Dear colleague,

The thickness of amorphous germanium that you can regrow epitaxially from the substrate is set by a race. The planar front rises at speed v, while crystals of random orientation nucleate ahead of it at rate I per unit volume and time and grow at speed g. The length that governs the race is

L = v [3/(π I g³)]^(1/4).

Below I derive it, and then bound the epitaxial thickness from both sides in terms of L.

PREMISES

The crystalline substrate fills z < 0 and the thick amorphous film is treated as the half-space z > 0, unbounded sideways. Annealing starts at t = 0 and is isothermal, so v, g and I are constants.

1. Random nuclei appear in amorphous material as a Poisson process: independently, with I events per unit volume and time, without incubation and with zero initial radius. There is no extra nucleation at the interface.

2. A random grain grows at speed g in every direction through amorphous material and stops where it meets other crystal. Crystallised material keeps its orientation, and volume changes are ignored.

3. At time t no epitaxial crystal lies above z = vt. If no random grain reaches any point of a vertical line before the planar front is due there, the front climbs that line at speed v.

4. The speeds satisfy 0 < g ≤ v.

STEP 1. WHEN HAS A RANDOM GRAIN REACHED A POINT?

Take a point P at height z and a time t with vt ≤ z, so that epitaxy has not passed P. Extend the Poisson process to all positions and times, including places that are already crystalline. The added events are called phantoms. A freely growing grain born at time τ reaches P by time t if its nucleus lies in the ball of radius g(t − τ) about P. Call the set of all such events the past cone of P.

The claim is that P lies in a random grain at time t exactly when its past cone contains an event, apart from ties of probability zero.

If the cone is empty, no grain can have reached P, since no grain grows faster than g.

If it is not empty, choose the event A whose free growth would reach P first. Suppose another event B had already covered A's nucleus, or had covered a point on the straight path from A to P before A's grain got there. By the triangle inequality, B would then reach P no later than A, which contradicts the choice of A. So A is not a phantom inside a random grain, and no random grain blocks its path.

Epitaxy does not block it either. At any time σ between birth and arrival, the relevant point of the path is within g(t − σ) of P. Its height is therefore at least

z − g(t − σ) ≥ vt − v(t − σ) = vσ,

which is at or above the highest possible position of the epitaxial front. This is where g ≤ v is used. The claim is proved.

STEP 2. THE EXTENDED FRACTION

The mean number of events in the past cone is the nucleation rate times the ball volume, summed over birth times:

X(t) = ∫₀ᵗ I (4π/3) g³ (t − τ)³ dτ = (4π/3) I g³ · t⁴/4 = π I g³ t⁴/3.

This is also the extended crystallised fraction: the total volume of freely growing grains per unit volume, with overlaps counted repeatedly and phantoms included. The Poisson probability of an empty cone is exp(−X). Ahead of the front, the fraction actually crystallised at random is therefore 1 − exp(−X).

Define the time t_L by X(t_L) = 1. Then

t_L = [3/(π I g³)]^(1/4), and L = v t_L.

At t_L the random fraction ahead of the front is 1 − 1/e, or 63.2 percent. L is the distance an unobstructed front covers in that time.

STEP 3. AN UPPER BOUND ON EPITAXY

Let p(z) be the probability that a point at height z finally belongs to the epitaxial crystal. The front cannot arrive before t = z/v. If a random grain has taken the point by then, epitaxy has lost it. Hence the past cone must be empty at t = z/v:

p(z) ≤ exp[−X(z/v)] = exp[−(z/L)⁴].

The last equality follows because π I g³ (z/v)⁴/3 = (z/L)⁴.

STEP 4. A LOWER BOUND ON EPITAXY

An empty cone at P alone does not guarantee epitaxy at P, because a grain lower down may have stopped the front. By premise 3 it is sufficient that no grain reaches any point of the vertical line below P before the front is due there. We therefore need the union of the past cones of all those points, each taken at its own front arrival time.

Fix a birth time τ and write u = t − τ, with t = z/v. Measure the height y from the front position vτ. After a further time w the front is due at y = vw, and a dangerous nucleus lies within gw of that point. The forbidden region is the union of these balls for 0 ≤ w ≤ u.

Consider first g < v. At height y, the squared radius of the union is the largest value over w of

g²w² − (y − vw)².

Setting the derivative with respect to w to zero gives w = vy/(v² − g²). The second derivative, 2(g² − v²), is negative, so this is a maximum. It is available while w ≤ u, that is, up to y₁ = (v² − g²)u/v. There the squared radius is g²y²/(v² − g²), which describes a cone. Above y₁ the largest value comes from w = u, which describes a cap of the last ball. With q = y − vu, the cap runs from q = −g²u/v to q = gu.

The two volumes are

cone: π g² y₁³/[3(v² − g²)] = π g² (v² − g²)² u³/(3v³),

cap: π ∫ (g²u² − q²) dq = π u³ [2g³/3 + g⁴/v − g⁶/(3v³)].

Over the common denominator 3v³, the terms in g⁶ cancel and the sum is

V(u) = π u³ (g²v⁴ + 2g³v³ + g⁴v²)/(3v³) = π g² (v + g)² u³/(3v).

For g = v the balls are nested, and the union is the last ball, of volume 4πg³u³/3. The formula gives the same value, so it holds for all g ≤ v.

The lowest point of each ball has y = (v − g)w ≥ 0, so the region nowhere extends below the front position at the birth time. The mean number of dangerous events is

∫₀ᵗ I V(t − τ) dτ = π I g² (v + g)² t⁴/(12v) = κ X(t),

with κ = (v + g)²/(4vg).

Since (v + g)² − 4vg = (v − g)² ≥ 0, we have κ ≥ 1. If the region contains no event, the front reaches P. Therefore

exp[−κ(z/L)⁴] ≤ p(z) ≤ exp[−(z/L)⁴].

STEP 5. THE EPITAXIAL THICKNESS

Let h be the mean final epitaxial volume per unit interface area. It is the integral of p(z) over height. The substitution s = κ(z/L)⁴ gives

∫₀^∞ exp[−κ(z/L)⁴] dz = (L/4) κ^(−1/4) ∫₀^∞ s^(−3/4) e^(−s) ds = Γ(5/4) L κ^(−1/4),

because Γ(1/4)/4 = Γ(5/4). Setting κ = 1 gives the upper integral. The result is

Γ(5/4) L κ^(−1/4) ≤ h ≤ Γ(5/4) L, with Γ(5/4) = 0.906.

So L sets the scale of the epitaxial thickness, and the speed ratio fixes the width of the bracket. For g = v the two bounds coincide and h = Γ(5/4) L.

ILLUSTRATION: A THICK FILM ON CRYSTALLINE GERMANIUM

For a model of your deposited amorphous film I take these assumed parameters at the annealing temperature:

v = 2 nm/s
g = 0.5 nm/s
I = 10¹¹ cm⁻³ s⁻¹

They satisfy g ≤ v. The extended fraction reaches one at t_L = 526 s, which gives

L = v t_L = 1050 nm.

The speed ratio gives κ = 1.56, so the mean epitaxial thickness lies between 852 nm and 953 nm. At a height of 1000 nm, the probability that a point ends up epitaxial lies between 0.279 and 0.441.

Both bounds on p(z) stay close to one near the substrate, separate as they fall, and come together again near zero well above L. They are plotted against height for the assumed rates v = 2 nm/s, g = 0.5 nm/s and I = 10¹¹ cm⁻³ s⁻¹, and the true p(z) lies between the two curves.

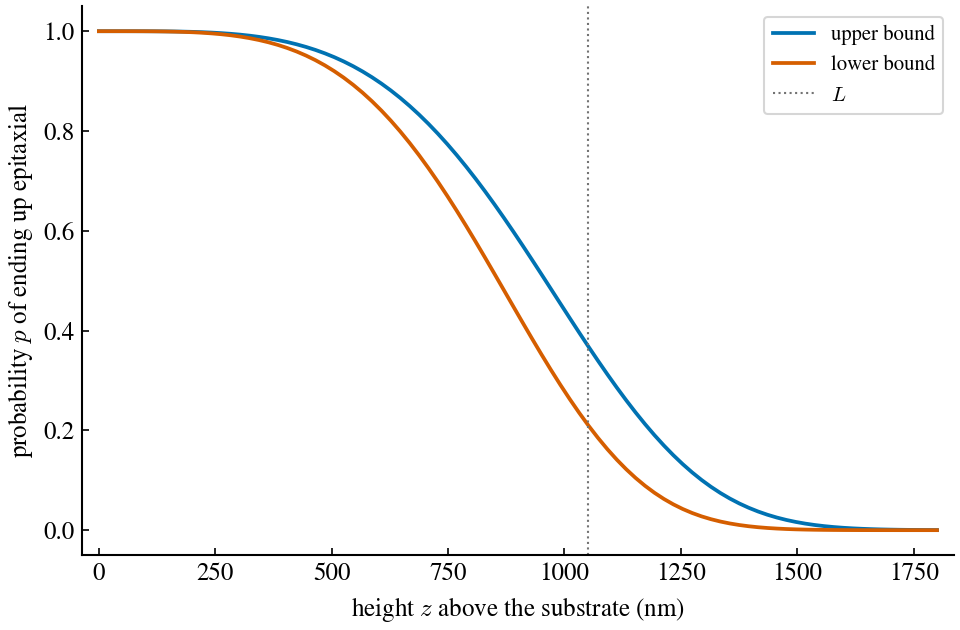

These numbers belong to the model with its assumed rates. To apply the result to your film, insert v, g and I measured at one and the same temperature, and check that g ≤ v. At fixed v and g, halving L takes a nucleation rate 2⁴ times as large, since L varies as I^(−1/4).